# The Wigner–Kirkwood correction when molecules rotate

For identical point particles of mass $m$ in a smooth confining potential $V$, with Boltzmann statistics and $\beta=1/k_BT$, the free energy per particle exceeds its classical value by

$$\Delta F_{\rm tr}=\frac{\hbar^2\beta^2}{24m}\langle|\nabla V|^2\rangle \tag{1}$$

to order $\hbar^2$. Here $\nabla$ acts on one particle's position, and angle brackets denote the classical Boltzmann average.

Equation (1) assumes that **every coordinate ranges over flat space**. The axis of an N₂ molecule ranges over a sphere, so we must locate this assumption and drop it.

## Where flatness enters

Take one particle with kinetic energy operator $H_0$. The Feynman–Kac formula gives

$$Z=\int dx\,\rho_0\;\overline{\exp\Big[-\int_0^\beta V\big(x+\xi(s)\big)\,ds\Big]},\qquad \rho_0=\langle x|e^{-\beta H_0}|x\rangle .$$

The bar averages over free paths with $\xi(0)=\xi(\beta)=0$. Flatness enters twice. First, $\rho_0=(m/2\pi\hbar^2\beta)^{3/2}$ equals the classical momentum integral. Second, the paths are Gaussian, with zero mean and covariance

$$\overline{\xi_i(s)\xi_j(s')}=\delta_{ij}\frac{\hbar^2}{m}\frac{s(\beta-s')}{\beta},\qquad s\le s'.$$

> **Predict.** Which derivatives of $V$ survive the path average at order $\hbar^2$?

The term linear in $\xi$ averages to zero. The Laplacian multiplies the covariance integrated along $s=s'$, which is $\hbar^2\beta^2/6m$. The squared gradient multiplies the covariance integrated over both arguments, $\hbar^2\beta^3/12m$. Each carries a Taylor factor $1/2$, so the path average is

$$e^{-\beta V}\Big[1-\frac{\hbar^2\beta^2}{12m}\nabla^2V+\frac{\hbar^2\beta^3}{24m}|\nabla V|^2\Big]. \tag{2}$$

Integration by parts gives $\langle\nabla^2V\rangle=\beta\langle|\nabla V|^2\rangle$. Hence $\ln(Z/Z_{\rm cl})=-\hbar^2\beta^3\langle|\nabla V|^2\rangle/24m$, and $F=-k_BT\ln Z$ yields (1). The free paths of different particles are independent, so their contributions add.

## Dropping the assumption

Let each molecule be a rigid linear rotor with moment of inertia $I$. Its kinetic energy gains the term $-B\nabla_\Omega^2$, where $B=\hbar^2/2I$ and $\nabla_\Omega$ is the gradient on the unit sphere. We keep Boltzmann statistics for the nuclei, so the symmetry factor $1/2$ cancels from $Z/Z_{\rm cl}$.

> **Predict.** Does curvature change the path average, the prefactor $\rho_0$, or both at order $\hbar^2$?

Start with the paths. Their angular variance is of order $y=\beta B\propto\hbar^2$. In normal coordinates around the starting direction, the metric departs from flatness at second order in the displacement, so curvature changes the covariance at order $\hbar^4$. The mean displacement vanishes by symmetry.

The correction terms in (2) therefore carry over with $m\to I$ and $\nabla\to\nabla_\Omega$. So does the integration by parts, since the sphere has no boundary. The gradient $|\nabla_\Omega V|$ is the magnitude $\tau$ of the torque. Free translation and free rotation are independent, so no cross term appears.

The rotational prefactor is the same for every direction and equals $q/4\pi$, where

$$q=\sum_{J=0}^\infty g(J),\qquad g(J)=(2J+1)e^{-yJ(J+1)}.$$

With $g(0)=1$ and $g'(0)=2-y$, the Euler–Maclaurin formula gives

$$q=\int_0^\infty g\,dJ+\frac{g(0)}{2}-\frac{g'(0)}{12}+\dots=\frac1y\Big[1+\frac y3+O(y^2)\Big].$$

The classical value is $1/y$. Curvature thus changes the prefactor and adds $-k_BT\,y/3=-B/3$ to the free energy. Altogether, (1) must be supplemented by

$$\boxed{\Delta F_{\rm rot}=\frac{\hbar^2\beta^2}{24I}\langle\tau^2\rangle-\frac{\hbar^2}{6I}=\frac{B}{12}\big(\beta^2\langle\tau^2\rangle-4\big)} \tag{3}$$

per molecule. The premises are a rigid bond, Boltzmann statistics, a smooth potential and truncation at order $\hbar^2$.

> **Predict.** Equation (1) cannot be negative. Can (3)?

It can: rotation lowers $F-F_{\rm cl}$ when the root-mean-square torque is below $2k_BT$.

## Size in a model of liquid nitrogen

Take $T$ = 77 K and $m$ = 28 amu, shared between two equal point masses at an assumed separation $d$ = 0.11 nm. Then $I=md^2/4$, $B$ = 0.247 meV and $y$ = 0.0372.

Replace each molecule's neighbours by a static cage,

$$V=\tfrac12m\omega^2r^2+V_0\sin^2\theta ,$$

where $r$ is the displacement of the centre of mass and $\theta$ is the angle between the bond and the cage axis. Assume $\hbar\omega$ = 5 meV and $V_0$ = 40 meV. The numbers below belong to this model.

Since $\nabla^2V=3m\omega^2$, each of the three translational modes contributes $\beta(\hbar\omega)^2/24$ to (1), giving $\Delta F_{\rm tr}$ = 0.471 meV.

For rotation, $\nabla_\Omega^2\sin^2\theta=4P_2(u)$, with $u=\cos\theta$ and $P_2=(3u^2-1)/2$. Setting $b=\beta V_0$ gives $\beta^2\langle\tau^2\rangle=4bS$, so

$$\Delta F_{\rm rot}=\frac B3(bS-1),\qquad S=\frac{\int_0^1P_2(u)\,e^{bu^2}du}{\int_0^1e^{bu^2}du}.$$

> **Predict.** What should the leading term become in a deep cage?

For large $b$, $S\to1$ and the leading term is $\beta BV_0/3$. This equals $2\beta(\hbar\omega_\ell)^2/24$ with $\omega_\ell^2=2V_0/I$: the oscillator result for two rocking modes.

The table compares the chosen cage with a free rotor and with an assumed shallower cage.

| $V_0$ (meV) | Torque term $BbS/3$ (meV) | $\Delta F_{\rm rot}$ (meV) | $\Delta F_{\rm rot}/\Delta F_{\rm tr}$ |
|---|---|---|---|
| 0 | 0 | −0.0823 | −0.17 |
| 20 | 0.109 | 0.0271 | 0.058 |
| 40 | 0.354 | 0.271 | 0.58 |

The torque and curvature terms cancel at $bS=1$, which requires $V_0$ = 17.2 meV. In the chosen cage the torque term is the larger, and rotation adds 0.041 $k_BT$ per molecule, or 26 J/mol. Treating the molecules as points therefore misses 37% of this model's total correction at order $\hbar^2$.

The plot below follows $\Delta F_{\rm rot}$ as the cage deepens at $T$ = 77 K and $B$ = 0.247 meV, with $\Delta F_{\rm tr}$ at $\hbar\omega$ = 5 meV for comparison. Curvature holds it a constant $B/3$ below the torque term, so it starts negative and crosses zero at $V_0$ = 17.2 meV. The result for two rocking oscillators, $\beta BV_0/3$, lies above both curves and misses this change of sign.

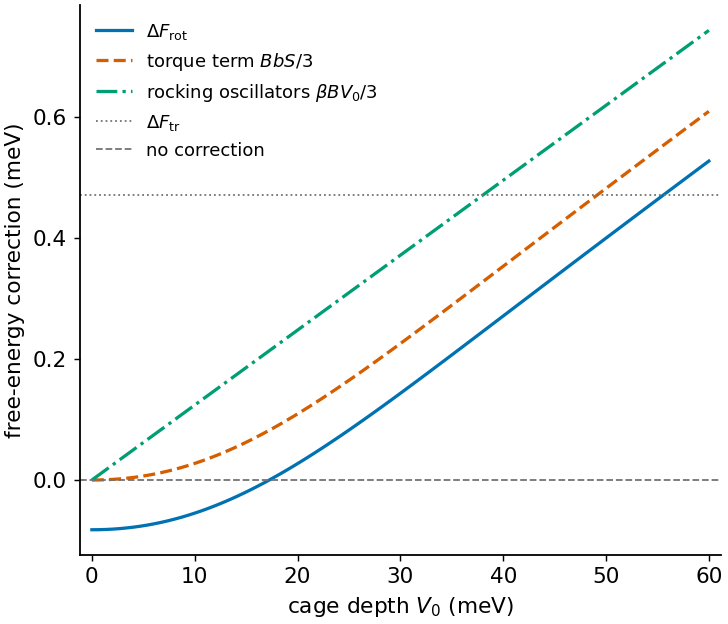

